TIE-LINE REVERSAL BETWEEN Ta2O5 + Si AND TaSi2 + SiO2: SOLUTION KEY

Problem

A Ta2O5 film lies on silicon. The exchange reaction, written per mole of SiO2, is

(2/5) Ta2O5 + (13/5) Si → (4/5) TaSi2 + SiO2.   (1)

(a) Show that the sign of its Gibbs energy ΔG decides which pair of solids is stable.
(b) Show when ΔH and ΔS are constant, and what fixes ΔS.
(c) Find the reversal temperature T*.
(d) Find the shift of T* caused by an error in ΔG.
(e) Repeat (c) and (d) for a reaction that releases gas.
(f) Evaluate the results for a model of the Ta2O5/Si stack.

Premises and conventions

• Δ means products minus reactants. All molar quantities refer to one mole of SiO2 in the reaction as written.
• The solids are pure phases of fixed composition. Interface and strain energies are left out, and no solids other than the four in (1) are admitted.
• Temperature T and total pressure are fixed. The solids vibrate harmonically in the classical limit, with volumes and frequencies independent of T.
• The gas in part (e) is ideal, and the chemical potentials of the solids are taken as independent of pressure.

Solution

(a) Stable pair

Reaction (1) is balanced: each side holds 4/5 mol Ta, 13/5 mol Si and 2 mol O, together N = 27/5 mol of atoms. The two sides therefore have the same overall composition, with atomic fractions 4/27 Ta, 13/27 Si and 10/27 O. In the Ta–Si–O triangle, the line Ta2O5–Si crosses the line TaSi2–SiO2 at this point.

Let ξ be the extent of reaction in moles. The amount of phase i is n_i = n_i(0) + ν_i ξ, with ν_i positive for products and negative for reactants. Since each phase is pure, its molar Gibbs energy G_i does not depend on ξ. Hence

G(ξ) = Σ n_i G_i = G(0) + ξ ΔG,   ΔG = Σ ν_i G_i.

This is a straight line in ξ, so for ΔG ≠ 0 its minimum lies at an end of the permitted range:

• ΔG < 0: the reaction runs forward until Ta2O5 or Si is used up. These two cannot coexist at equilibrium, and the stable tie line is TaSi2–SiO2.
• ΔG > 0: the reaction runs backward until TaSi2 or SiO2 is used up. The stable tie line is Ta2O5–Si.
• ΔG = 0: all four solids can coexist. This is the reversal.

(b) Constant ΔH and ΔS

A quantum oscillator of angular frequency ω has the free energy kT ln[2 sinh(ħω/2kT)]. For ħω/kT → 0 the argument of the logarithm approaches ħω/kT, so the classical form is kT ln(ħω/kT).

Let phase i have a_i atoms per formula unit and a geometric mean frequency ω_i. One mole of formula units has 3a_i N_A modes, where N_A is the Avogadro constant. With E_i as the static lattice energy plus the pressure–volume term,

G_i = E_i + 3a_i RT ln(ħω_i/kT).

Now form Σ ν_i G_i. The part of the logarithm common to all phases, ln(ħ/kT), is multiplied by Σ ν_i a_i. This sum is zero because atoms are conserved. What remains is linear in T:

ΔG = ΔE + 3RT Σ ν_i a_i ln ω_i,

with all frequencies in the same unit. From ΔS = −∂ΔG/∂T and ΔH = ΔG + TΔS,

ΔH = ΔE,   ΔS = −3R Σ ν_i a_i ln ω_i = −3NR ln(ω_P/ω_R).   (2)

Here ω_P and ω_R are the geometric mean frequencies of all modes on the product side and on the reactant side. Both ΔH and ΔS are constant. The entropy of an all-solid exchange measures the mismatch of these two means, and it vanishes when they are equal.

(c) Reversal temperature

Setting ΔG = ΔH − TΔS to zero gives, for ΔS ≠ 0,

T* = ΔH/ΔS.   (3)

A reversal at positive temperature requires ΔH and ΔS to have the same sign. Substituting ΔH = T*ΔS gives

ΔG = ΔS (T* − T).   (4)

If both are negative, TaSi2 + SiO2 is stable below T* and Ta2O5 + Si above it. If both are positive, the order is the opposite.

(d) Error of the reversal temperature

Let the correct Gibbs energy be ΔG + d, with d independent of T. Its zero satisfies ΔH + d − TΔS = 0, so

T*(d) − T* = d/ΔS.   (5)

For |d| ≤ D, the reversal lies within T* ± D/|ΔS|. If the reaction is multiplied by a factor, then ΔH, ΔS and d are all multiplied by it, and T* and its shift stay the same.

If the corrections are h to ΔH and s to ΔS, the correction to ΔG is e(T) = h − Ts. Then

(ΔH + h)/(ΔS + s) − ΔH/ΔS = (h − T*s)/(ΔS + s) = e(T*)/(ΔS + s).   (6)

To first order in h and s, the shift is e(T*)/ΔS. The error that counts is thus the error of ΔG at T*.

An uncertain T* can still leave the stable pair certain. Suppose that ΔS < 0 and that the working range ends at T₂ < T*. By (4), |ΔG| is smallest in this range at T₂. The sign of ΔG is therefore safe throughout the range if

D < |ΔS| (T* − T₂).   (7)

(e) Reaction that releases gas

Silicon in contact with the SiO2 formed in (1) can react further:

Si + SiO2 → 2 SiO(g).   (8)

Let the partial pressure p of SiO be held fixed, and let p° be the standard pressure. The chemical potential of the ideal gas is μ° + RT ln(p/p°). With constant ΔH_g and ΔS_g°,

ΔG_g = ΔH_g − TΔS_g° + 2RT ln(p/p°) = ΔH_g − TΔS_p,
ΔS_p = ΔS_g° − 2R ln(p/p°).   (9)

This has the same form as before, so

T*_g = ΔH_g/ΔS_p,   shift = d/ΔS_p.   (10)

For p < p° the logarithm is negative, and ΔS_p exceeds ΔS_g°. For equal D per mole of SiO2, the uncertainty of the all-solid reversal is |ΔS_p|/|ΔS| times that of the gas reaction.

(f) Numerical illustration

The model has the stoichiometry of the Ta2O5/Si stack and assumed thermochemical parameters. Its results belong to the model. The working range is 600 K to 1400 K, and the premises are taken to hold there.

Assumed for (1): ΔH = −190 kJ/mol and ΔS = −5 J/(mol K).
Assumed for (8): ΔH_g = 710 kJ/mol and ΔS_g° = 360 J/(mol K), both constant.
Assumed error bound for both reactions: D = 5 kJ/mol, independent of T.
Given pressures: p = 1 Pa and p° = 100000 Pa.

All-solid exchange. By (2), the assumed ΔS means that the mean frequency of the products is 3.78 percent above that of the reactants. Equations (3) and (5) give

T* = 38000 K,   D/|ΔS| = 1000 K.

This T* is the zero of the straight line ΔG(T) extended beyond the working range. Even the lower limit T* − D/|ΔS| = 37000 K lies above the range, so the model has no reversal within it. At the upper end of the range,

ΔG = −183 kJ/mol.

Its magnitude exceeds D, so condition (7) is met. TaSi2 + SiO2 is the stable pair throughout the range, although T* itself is uncertain by 1000 K.

Gas-releasing reaction. Equations (9) and (10) give

ΔS_p = 551 J/(mol K),
T*_g = 1288 K,   D/ΔS_p = 9.1 K.

This reversal lies inside the working range together with its error interval. Below T*_g, Si + SiO2 is stable against release of SiO at the given pressure; above T*_g, SiO is released.

The same error bound makes the all-solid reversal temperature 110 times as uncertain as that of the gas-releasing reaction.

The line for the all-solid exchange is almost flat and stays well below zero throughout the working range, while the line for the gas-releasing reaction falls steeply and crosses zero at T*_g. Plotted are ΔG and ΔG_g against T for the assumed enthalpies and entropies, with the SiO pressure held at p = 1 Pa.

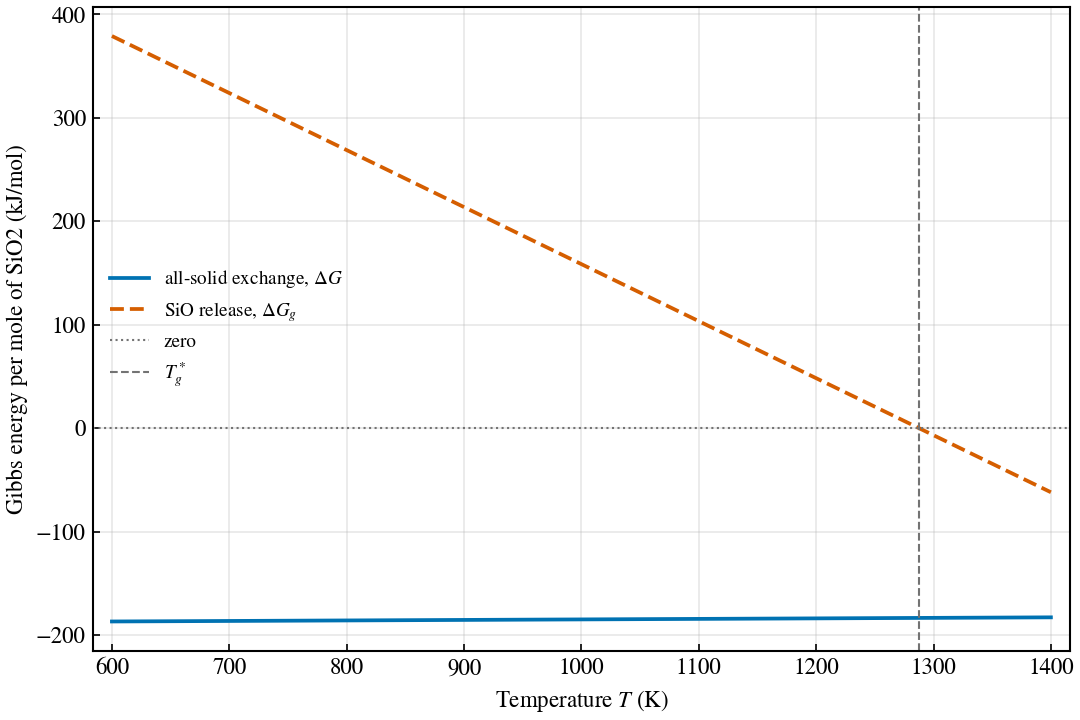

Answer: T* = ΔH/ΔS, with uncertainty D/|ΔS|. For the model stack, T* = (38 ± 1) × 1000 K, which lies outside the working range. The stable pair within the range is TaSi2 + SiO2.